An electron moves in one dimension on a periodic grid of spacing $dx$, with derivatives taken by Fourier transform. A Chebyshev series carries its state through a time $T$ in about $WT/2\hbar$ steps, each one application of the Hamiltonian. Here $W$ is the full width of the free spectrum; the potential and the small correction for a chosen tolerance are left out. Which equation is cheaper to propagate, Dirac or Schrödinger?

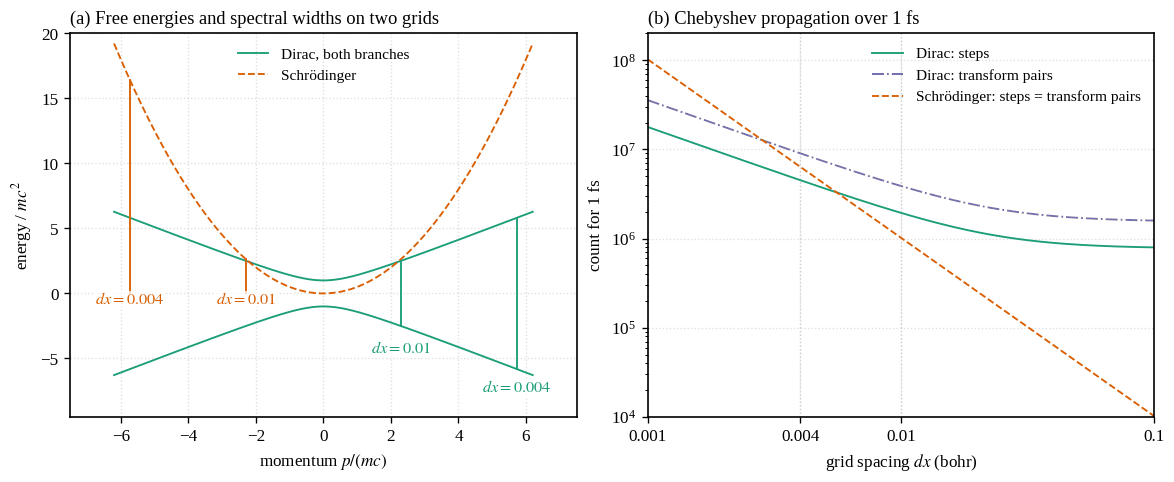

**Panel (a), the two bars marked $dx=0.01$.** Their tops are almost level, yet the teal bar is nearly twice as long. The excess is the negative-energy branch, which the series must cover even when the electron doesn't occupy it. Schrödinger wins here.

**Panel (a), the bars marked $dx=0.004$.** Compare the lengths again. The parabola has now outgrown two nearly straight branches.

**Panel (b), right edge.** The solid teal curve levels off because the gap $2mc^2$ remains however coarse the grid. The orange line keeps falling as $1/dx^2$, and at $dx=0.1$ bohr Schrödinger needs about 80 times fewer steps. For slow electrons on coarse grids it is the clear choice.

**Panel (b), between the two crossings of the orange line.** Dirac takes fewer steps here, but each must transform and update two spinor components, so it costs about twice as much as a Schrödinger step. Schrödinger therefore stays cheaper until Dirac needs only half as many steps, which is where the transform counts meet. That crossing can be predicted: on fine grids the Dirac-to-Schrödinger step ratio falls roughly in proportion to $dx$, so it should lie near half the spacing at which the step counts are equal. Check it on the axis.

**Panel (b), left edge.** Dirac wins by both counts, with nearly three times fewer transforms. If the packet really holds momenta of several $mc$, it is also the only valid choice, because $p^2/2m$ fails there. A slow packet may still use Schrödinger, but it pays for the empty top of the parabola.